# Energy split between a series resistance and a clamp

I take a capacitor $C$, charged to $V_0$, that is connected at $t=0$ through a resistance $R$ to a clamp. The current $i$ counts as positive when it leaves the positive plate and enters the clamp, and $v$ is the capacitor voltage. While $i>0$, the clamp voltage is

$$v_{\rm cl}=V_h+R_d\,i ,$$

where $V_h$ is the constant voltage and $R_d$ the on-resistance. All parameters are constant and positive, $V_0>V_h$, and no other path carries charge. "Clamp energy" means the energy absorbed at the clamp terminals, so it includes the heat in $R_d$. I abbreviate

$$U=V_0-V_h,\qquad S=R+R_d .$$

The loop inductance is zero in Problems 1 to 4. Problem 5 finds how far that premise can be relaxed.

## Problem 1: the current

**Find $i(t)$ and the final capacitor voltage.**

**Solution.** The voltages around the loop and the charge on the capacitor give

$$v=V_h+S\,i,\qquad i=-C\frac{dv}{dt}.$$

I eliminate $i$ and obtain

$$SC\,\frac{d(v-V_h)}{dt}=-(v-V_h).$$

With $v(0)=V_0$ the solution is

$$v(t)=V_h+U e^{-t/\tau},\qquad i(t)=\frac{U}{S}\,e^{-t/\tau},\qquad \tau=SC .$$

The current is positive at every finite $t>0$, so the clamp law I started from applies throughout the discharge. As $t\to\infty$, the current goes to zero and the capacitor voltage goes to $V_h$, not to zero. An energy $\tfrac12CV_h^2$ therefore stays on the capacitor.

## Problem 2: the constant-voltage part

**How much energy does the constant voltage $V_h$ absorb?**

**Solution.** The power going into this part of the clamp is $V_h i$. Since $V_h$ is constant, I need the transferred charge and no other detail of the pulse:

$$Q=\int_0^\infty i\,dt=\frac{U}{S}\,SC=CU .$$

The end states give the same charge, $CV_0-CV_h$. Hence

$$E_h=V_hQ=CUV_h .$$

Neither $R$ nor $R_d$ appears. A larger series resistance lowers the current and lengthens the pulse by the same factor, which leaves this part of the clamp energy unchanged.

## Problem 3: the resistive part

**Find the heat in $R_d$ and in $R$, then the total clamp energy.**

**Solution.** Both resistances carry the same current, so both heats contain the integral

$$\int_0^\infty i^2\,dt=\frac{U^2}{S^2}\,\frac{SC}{2}=\frac{CU^2}{2S}.$$

The factor $\tfrac12$ comes from $i^2$ decaying with the time constant $\tau/2$. Multiplication by each resistance gives

$$E_d=\frac{CU^2}{2}\,\frac{R_d}{R+R_d},\qquad E_R=\frac{CU^2}{2}\,\frac{R}{R+R_d}.$$

The two resistances thus share a fixed heat $\tfrac12CU^2$ in proportion to their values. I add $E_h$ and $E_d$:

$$\boxed{E_{\rm cl}=C(V_0-V_h)\left[V_h+\frac{(V_0-V_h)R_d}{2(R+R_d)}\right]}$$

The bracket is the mean clamp voltage, weighted by charge, because the factor in front of it is the transferred charge.

## Problem 4: balance, limits and share

**Check the energy balance. Then find the clamp energy for very large and very small $R$, and the clamp's share of the released energy.**

**Solution.** The capacitor releases

$$E_{\rm rel}=\tfrac12C(V_0^2-V_h^2)=\tfrac12CU(V_0+V_h).$$

The absorbed energies add up to

$$E_h+E_d+E_R=CUV_h+\tfrac12CU^2=\tfrac12CU(2V_h+U).$$

Since $U+2V_h=V_0+V_h$, the two expressions agree.

For the limits I keep $R_d$ fixed:

$$R\to\infty:\quad E_{\rm cl}\to CUV_h,\qquad\qquad R\to0:\quad E_{\rm cl}\to\tfrac12C(V_0^2-V_h^2).$$

In the first limit the clamp keeps its constant-voltage part. In the second it takes all the released energy. Between them $E_{\rm cl}$ falls steadily as $R$ grows, because $R_d/(R+R_d)$ does.

Division of $E_{\rm cl}$ by $E_{\rm rel}$ gives the share

$$\eta=\frac{1}{V_0+V_h}\left[2V_h+\frac{(V_0-V_h)R_d}{R+R_d}\right].$$

The capacitance has dropped out: it sets the amount of energy, while the voltages and the resistance ratio set the split.

## Problem 5: how much inductance is allowed?

**Add a series inductance $L$, with $i(0)=0$. For which $L$ does the boxed result survive?**

**Solution.** The loop equation becomes

$$v=V_h+S\,i+L\frac{di}{dt}.$$

Suppose first that the current stays positive and the discharge ends with $i=0$ and $v=V_h$. I multiply the equation by $i$ and integrate over the pulse. The inductive term gives the change of $\tfrac12Li^2$, which is zero between the two end states. What remains is

$$\tfrac12C(V_0^2-V_h^2)=CUV_h+S\int_0^\infty i^2\,dt ,$$

so the integral of $i^2$ is again $CU^2/(2S)$. The charge is again $CU$. Both parts of the clamp energy are unchanged, although the pulse has a different shape.

It remains to find when the supposition is true. With $u=v-V_h$ and $i=-C\,du/dt$,

$$LC\,\frac{d^2u}{dt^2}+SC\,\frac{du}{dt}+u=0,\qquad u(0)=U,\quad \frac{du}{dt}(0)=0 .$$

The trial solution $e^{-st}$ requires $LCs^2-SCs+1=0$. For $L<S^2C/4$ there are two positive roots $a<b$, with $a+b=S/L$ and $ab=1/(LC)$, and

$$i(t)=\frac{U}{L(b-a)}\left(e^{-at}-e^{-bt}\right)>0\qquad(t>0).$$

For $L=S^2C/4$ the roots coincide and $i=(U/L)\,t\,e^{-at}$, which is positive too. In both cases $u$ and $i$ end at zero. The boxed result therefore holds for

$$L\le\frac{(R+R_d)^2C}{4}.$$

For a larger $L$ the roots are complex. I set $\alpha=S/(2L)$ and $\omega=\sqrt{1/(LC)-\alpha^2}$, and find

$$u(t)=Ue^{-\alpha t}\left(\cos\omega t+\frac{\alpha}{\omega}\sin\omega t\right),\qquad i(t)=\frac{U}{L\omega}\,e^{-\alpha t}\sin\omega t .$$

The current first returns to zero at $t=\pi/\omega$, when $u=-Ue^{-\pi\alpha/\omega}$. By then the charge $CU(1+e^{-\pi\alpha/\omega})$ has passed, more than the $CU$ of Problem 2. The end state I assumed is not reached there, and the boxed result loses its basis.

## Problem 6: a 200 V tool discharges into a Zener clamp

**A metal tool at 200 V discharges through a low resistance into a Zener clamp, with the polarity that drives the Zener into breakdown. Find the energy split, and decide whether a lower $V_h$ or a lower $R_d$ relieves the clamp more.**

**Solution.** I use a model circuit with these assumed parameters: tool capacitance $C$ = 200 pF, series resistance $R$ = 10 Ω, breakdown voltage extrapolated to zero current $V_h$ = 7 V, and on-resistance $R_d$ = 1 Ω. The inductance is zero.

The driving voltage is $U$ = 193 V. The peak current $U/S$ is 17.5 A, the time constant is 2.20 ns, and the peak clamp voltage $V_h+R_dU/S$ is 24.5 V. The initial energy $\tfrac12CV_0^2$ divides as follows:

| Destination | Expression | Energy (nJ) |
|---|---|---|
| Clamp, constant voltage | $CUV_h$ | 270.2 |
| Clamp, on-resistance | $CU^2R_d/(2S)$ | 338.6 |
| Series resistance | $CU^2R/(2S)$ | 3386.3 |
| Left on the capacitor | $CV_h^2/2$ | 4.9 |
| Initial energy | $CV_0^2/2$ | 4000.0 |

The clamp absorbs 608.8 nJ, which is 15.2 % of the released energy. More than half of the initial energy heats the series resistance.

Within the clamp, the on-resistance takes more than the constant voltage does. To see where this order changes, I set $E_h=E_d$ and solve for $R$:

$$R_{\rm eq}=R_d\,\frac{V_0-3V_h}{2V_h}\qquad(V_0>3V_h).$$

Here $R_{\rm eq}$ is 12.8 Ω, and the assumed tool resistance lies below it. Two larger assumed resistances, with all else unchanged, show the other side:

| $R$ (Ω) | Peak current (A) | $E_h$ (nJ) | $E_d$ (nJ) | $E_{\rm cl}$ (nJ) |
|---|---|---|---|---|
| 10 | 17.5 | 270.2 | 338.6 | 608.8 |
| 100 | 1.91 | 270.2 | 36.9 | 307.1 |
| 1000 | 0.193 | 270.2 | 3.7 | 273.9 |

The low-resistance discharge gives the clamp 2.25 times the energy of the limit $R\to\infty$. The whole excess is heat in $R_d$.

Setting $E_h=E_d$ gave the resistance $R_{\rm eq}$ at which the two parts of the clamp energy change order, and the plot shows this crossing as $R$ varies, with $V_0$ = 200 V, $C$ = 200 pF, $V_h$ = 7 V and $R_d$ = 1 Ω held fixed. To the left of $R_{\rm eq}$ the on-resistance takes the larger part. To the right its heat keeps falling, and the clamp energy levels off at the constant-voltage part.

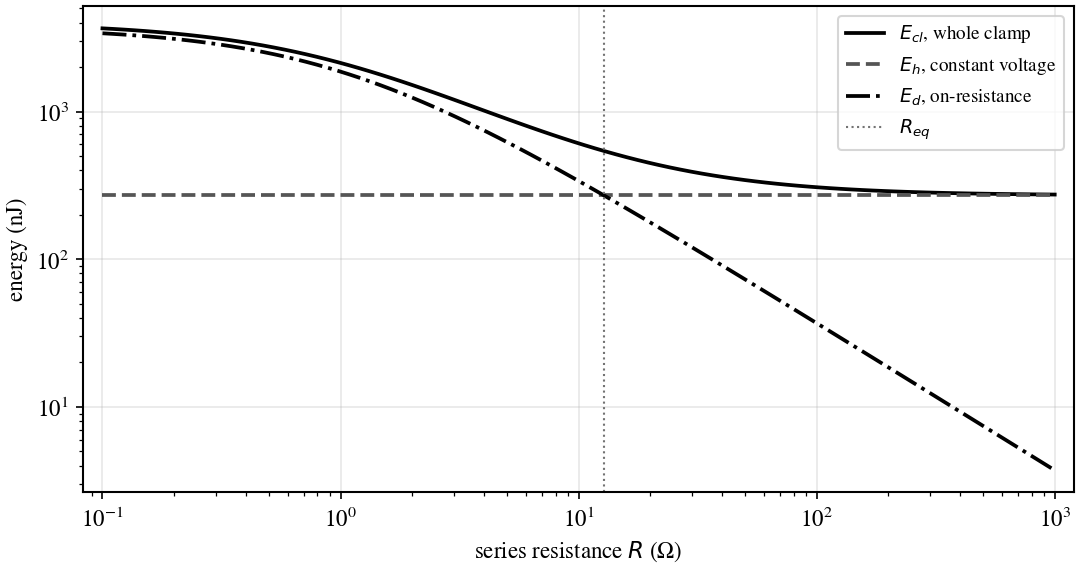

For the design question I return to the original tool resistance and halve one clamp parameter at a time. Half the $V_h$ gives a clamp energy of 488.6 nJ, and half the $R_d$ gives 447.6 nJ. In this model, halving the on-resistance relieves the clamp more.

Finally, Problem 5 tells me how much inductance these energies tolerate. The bound $S^2C/4$ is 6.05 nH. Up to that value the energies in both tables stay as they are, while the peak currents and the peak clamp voltage belong to the loop without inductance.